\section*{First-moment delay of the cathode stress in a blocked line}

\textbf{Problem.} A uniform metal line of length $L$ is closed to atoms at both ends. It carries the uniform initial stress $\sigma_T$, and a constant current is switched on at $t=0$. Let $\sigma_{\rm f}(x)$ be the final stress. Find
\begin{equation}
\tau=\int_0^\infty\left[1-\frac{\sigma(0,t)-\sigma_T}{\sigma_{\rm f}(0)-\sigma_T}\right]dt
\label{def}
\end{equation}
at the cathode, extend the method to a tree of lines, and evaluate $\tau$ for a model bamboo aluminium line.

\subsection*{1. Premises and stress equation}

The coordinate $x$ runs from the cathode, $x=0$, to the anode, $x=L$. Electrons and the electron wind point along $+x$. Tension is positive. The temperature $T$, the effective atomic diffusivity $D$, the atomic volume $\Omega$ and the effective modulus $B$ are constant, and no void forms. With $Z^*>0$ the magnitude of the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j>0$ the magnitude of the current density, the atomic flux is
\begin{equation}
J=\frac{D}{k_{\rm B}T}\left(\frac{\partial\sigma}{\partial x}+G\right),
\qquad G=\frac{Z^*e\rho j}{\Omega}.
\label{flux}
\end{equation}
The first term drives atoms towards higher tension, the second towards the anode.

Let $C$ be the number of atoms per unit volume of the line. Conservation gives $\partial C/\partial t=-\partial J/\partial x$. For small changes about $C=1/\Omega$, the elastic premise is $d\sigma=-B\,dC/C=-B\Omega\,dC$: removing atoms raises the tension. Hence
\begin{equation}
\frac{\partial\sigma}{\partial t}
=\kappa\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+G\right),
\qquad \kappa=\frac{DB\Omega}{k_{\rm B}T}.
\label{korhonen}
\end{equation}
Blocked ends require $J=0$, that is $\partial\sigma/\partial x=-G$ at $x=0$ and $x=L$.

\subsection*{2. Final stress and the decaying deficit}

In the final state $J$ is independent of $x$ and vanishes at the ends, so $\sigma_{\rm f}'=-G$ throughout. Integrating (\ref{korhonen}) over the line shows that $\int_0^L\sigma\,dx$ keeps its initial value $\sigma_TL$. Therefore
\begin{equation}
\sigma_{\rm f}(x)=\sigma_T+G\left(\frac L2-x\right),
\qquad \sigma_{\rm f}(0)-\sigma_T=\frac{GL}{2}.
\label{final}
\end{equation}

Define the deficit $u(x,t)=\sigma_{\rm f}(x)-\sigma(x,t)$. Subtracting the final state from (\ref{korhonen}) removes $G$ from the equation and from the end conditions:
\begin{equation}
\frac{\partial u}{\partial t}=\kappa\frac{\partial^2u}{\partial x^2},\quad
\left.\frac{\partial u}{\partial x}\right|_{0,L}=0,\quad
u(x,0)=u_0(x)=G\left(\frac L2-x\right).
\label{deficit}
\end{equation}
The bracket in (\ref{def}) is $u(0,t)/u_0(0)$.

The time integral must converge. Expanding $u_0$ in the modes $\cos(n\pi x/L)$, which satisfy the end conditions, gives zero coefficients for even $n$, including $n=0$. For odd $n$ the coefficient is
\begin{equation}
\frac2L\int_0^L G\left(\frac L2-x\right)\cos\frac{n\pi x}{L}\,dx=\frac{4GL}{n^2\pi^2}.
\end{equation}
Each mode decays at the rate $n^2\pi^2\kappa/L^2$, so
\begin{equation}
u(x,t)=\sum_{n=1,3,5,\ldots}\frac{4GL}{n^2\pi^2}
\cos\frac{n\pi x}{L}\,e^{-n^2\pi^2\kappa t/L^2}.
\label{series}
\end{equation}
Since $\sum_{n\,{\rm odd}}n^{-2}=\pi^2/8$, the series converges uniformly for $t\ge0$ and
\begin{equation}
|u(x,t)|\le\frac{GL}{2}\,e^{-\pi^2\kappa t/L^2}.
\label{bound}
\end{equation}
Thus $w(x)=\int_0^\infty u(x,t)\,dt$ exists, and $\tau=w(0)/u_0(0)$.

\subsection*{3. One static solve}

Integrate (\ref{deficit}) over time from $0$ to $t_1$, then twice over position from the cathode. The end condition at $x=0$ removes the first integration constant:
\begin{equation}
\kappa\int_0^{t_1}\left[u(x,t)-u(0,t)\right]dt
=\int_0^x\!\int_0^y\left[u(z,t_1)-u_0(z)\right]dz\,dy.
\end{equation}
Let $t_1\to\infty$. By (\ref{bound}) the term with $u(z,t_1)$ vanishes, leaving
\begin{equation}
\kappa\left[w(x)-w(0)\right]
=-\int_0^x\!\int_0^y G\left(\frac L2-z\right)dz\,dy
=-G\left(\frac{Lx^2}{4}-\frac{x^3}{6}\right).
\label{w}
\end{equation}
Equivalently, $\kappa w''=-u_0$ with $w'(0)=w'(L)=0$. This static problem fixes $w$ up to a constant.

Atom conservation fixes the constant. Because $\int_0^Lu\,dx=0$ at every time, $\int_0^Lw\,dx=0$. Integrating (\ref{w}) over the line yields
\begin{equation}
L\,w(0)=\frac G\kappa\left(\frac{L^4}{12}-\frac{L^4}{24}\right)
=\frac{GL^4}{24\kappa},
\qquad w(0)=\frac{GL^3}{24\kappa}.
\end{equation}
Division by $u_0(0)=GL/2$ gives the result:
\begin{equation}
\boxed{\;\tau=\frac{L^2}{12\kappa}\;}
\label{result}
\end{equation}
Neither $G$ nor $\sigma_T$ remains.

\textbf{Check by modes.} Integrating (\ref{series}) at $x=0$ term by term and using $\sum_{n\,{\rm odd}}n^{-4}=\pi^4/96$,
\begin{equation}
\tau=\frac{L^2}{\kappa}\sum_{n\,{\rm odd}}\frac{8}{n^4\pi^4}
=\frac{L^2}{12\kappa}.
\end{equation}

\textbf{Why it is a first moment.} Let $r(t)=1-u(0,t)/u_0(0)$ be the normalised stress rise. It climbs from 0 to 1, and (\ref{series}) gives $dr/dt>0$ for $t>0$, so $dr/dt$ is a normalised distribution of times. Integration by parts gives
\begin{equation}
\int_0^\infty t\,\frac{dr}{dt}\,dt
=\Big[-t(1-r)\Big]_0^\infty+\int_0^\infty(1-r)\,dt=\tau,
\end{equation}
where the boundary term vanishes by (\ref{bound}).

\subsection*{4. Extension to a tree}

Take a finite connected tree of segments with common $\kappa$ and $B$ but possibly different cross-sections $A$. Its outer ends are blocked, stress is continuous at junctions, and atoms are conserved there. The initial stress is $\sigma_T$ everywhere. In the final state the atomic flux through every cut is zero, because one side of the cut is a closed part of the tree. So $\sigma_{\rm f}'=-G$ in each segment, with that segment's own signed $G$. Conservation requires $\int A u_0\,dx=0$ over the tree, where $u_0=\sigma_{\rm f}-\sigma_T$.

The deficit obeys the diffusion equation with continuous $u$ and balanced $A\,\partial u/\partial x$ at junctions. This operator is self-adjoint with weight $A$ and has a discrete spectrum. A mode that does not decay has zero gradient and is therefore constant; $u_0$ contains no such mode. Hence $u$ decays exponentially and $w=\int_0^\infty u\,dt$ exists.

Choose an observed end $P$ with $u_0(P)\ne0$, and let $s$ increase away from $P$ along each segment. For a cut at $s$, let $V_{\rm d}(s)$ be the volume beyond it and $Q_{\rm d}(s)$ the integral of $A u_0$ beyond it. Integrating the diffusion equation over that part and over all time gives
\begin{equation}
-Q_{\rm d}(s)=-\kappa A\,w'(s),
\qquad w'(s)=\frac{Q_{\rm d}(s)}{\kappa A}.
\label{cut}
\end{equation}
The difference $w(y)-w(P)$ is the integral of $w'$ along the path from $P$ to $y$. Weight it with $A(y)$ and integrate over the tree. Each path element $ds$ is counted once for every volume element beyond it, so its total weight is $V_{\rm d}(s)$. With $\int A w\,dy=0$ and total volume $V$,
\begin{equation}
-V\,w(P)=\int_{\rm tree}\frac{Q_{\rm d}V_{\rm d}}{\kappa A}\,ds,
\qquad
\tau_P=-\frac{1}{\kappa V u_0(P)}\int_{\rm tree}\frac{Q_{\rm d}V_{\rm d}}{A}\,ds.
\label{tree}
\end{equation}

\textbf{Example.} Three arms of equal length $\ell$ and equal cross-section meet at one junction. Electrons enter at the end $P$ of arm 1 and divide equally between the other two arms. With $G$ the driving term of arm 1, $u_0=G(\ell-s)$ in arm 1. In each other arm $u_0=-Gy/2$, with $y$ measured from the junction. The total is $G\ell^2/2-2(G\ell^2/4)=0$, as required. In arm 1, $Q_{\rm d}=-AG(\ell s-s^2/2)$ and $V_{\rm d}=A(3\ell-s)$. In each other arm, $Q_{\rm d}=-AG(\ell^2-y^2)/4$ and $V_{\rm d}=A(\ell-y)$. With $V=3\ell A$ and $u_0(P)=G\ell$, equation (\ref{tree}) gives
\begin{equation}
\tau_P=\frac{\ell^2}{3\kappa}\left[\int_0^1\!\left(a-\frac{a^2}{2}\right)(3-a)\,da
+2\int_0^1\!\frac{(1-a^2)(1-a)}{4}\,da\right]
=\frac{\ell^2}{3\kappa}.
\end{equation}
The two contributions in the bracket are $19/24$ and $5/24$.

\textbf{Reduced model.} For $\tau_P>0$, the one-exponential form
\begin{equation}
\sigma_1(P,t)=\sigma_T+u_0(P)\left(1-e^{-t/\tau_P}\right)
\label{pole}
\end{equation}
has the correct initial stress, final stress and time-integrated deficit. These three conditions determine its constants.

\subsection*{5. Numerical illustration: model bamboo aluminium line}

The line has $L=$ 50 $\mu$m and $T=$ 423 K. Slow transport is represented by an assumed effective diffusivity $D=$ 10⁻¹⁸ m$^2$/s. The atomic volume is assumed to be $\Omega=$ 0.017 nm$^3$.

For the modulus, assume rigid confinement and isotropic accommodation of added atoms. A fractional addition $\delta=dC/C$ then forces an elastic strain $-\delta/3$ along each cubic axis. The stress along each axis is $-(C_{11}+2C_{12})\delta/3$, so comparison with $d\sigma=-B\,\delta$ gives $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values listed by Blaschke are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. The model assumes that they also apply at $T$. Then
\begin{itemize}
\item $B=$ 75.9 GPa;
\item $\kappa=DB\Omega/(k_{\rm B}T)=$ 2.21 × 10⁻¹⁶ m$^2$/s;
\item $\tau=L^2/(12\kappa)=$ 9.43 × 10⁵ s, or 10.9 days.
\end{itemize}

At $t=\tau$, the first 20 nonzero terms of (\ref{series}) give a remaining fraction $u(0,\tau)/u_0(0)=$ 0.356. The reduced model (\ref{pole}) gives the larger value $e^{-1}=$ 0.368. The delay $\tau$ belongs to this model line, since it rests on the assumed $D$, $\Omega$ and confinement. At fixed $L$, $T$, $B$ and $\Omega$, halving $D$ doubles it.

Replacing the mode series (\ref{series}) by the reduced model (\ref{pole}) is illustrated by plotting the remaining fraction at the cathode of the single line against $t/\tau$ on a logarithmic time axis; in these variables no other parameter enters. The full series falls earlier than the single exponential, and the two curves cross shortly after $t=\tau$. Beyond the crossing the full series keeps the larger deficit.

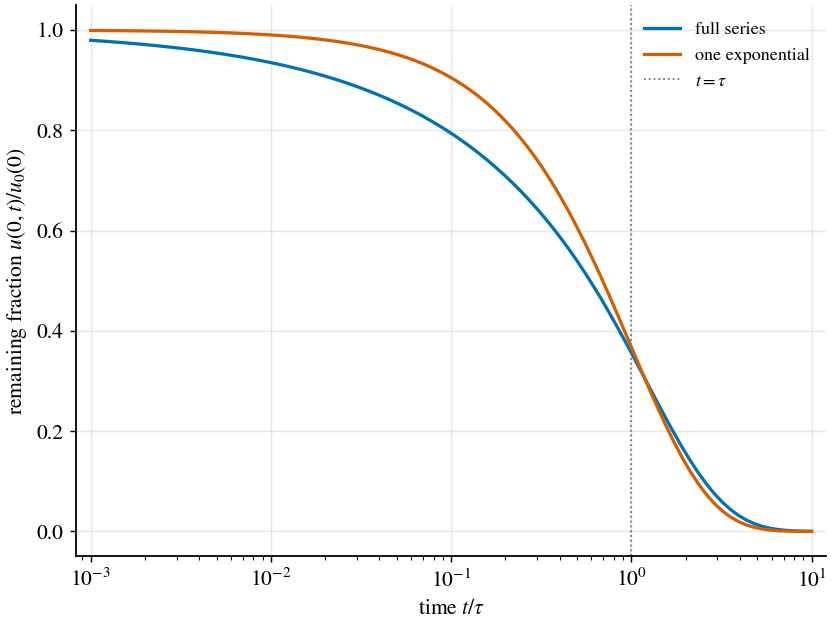

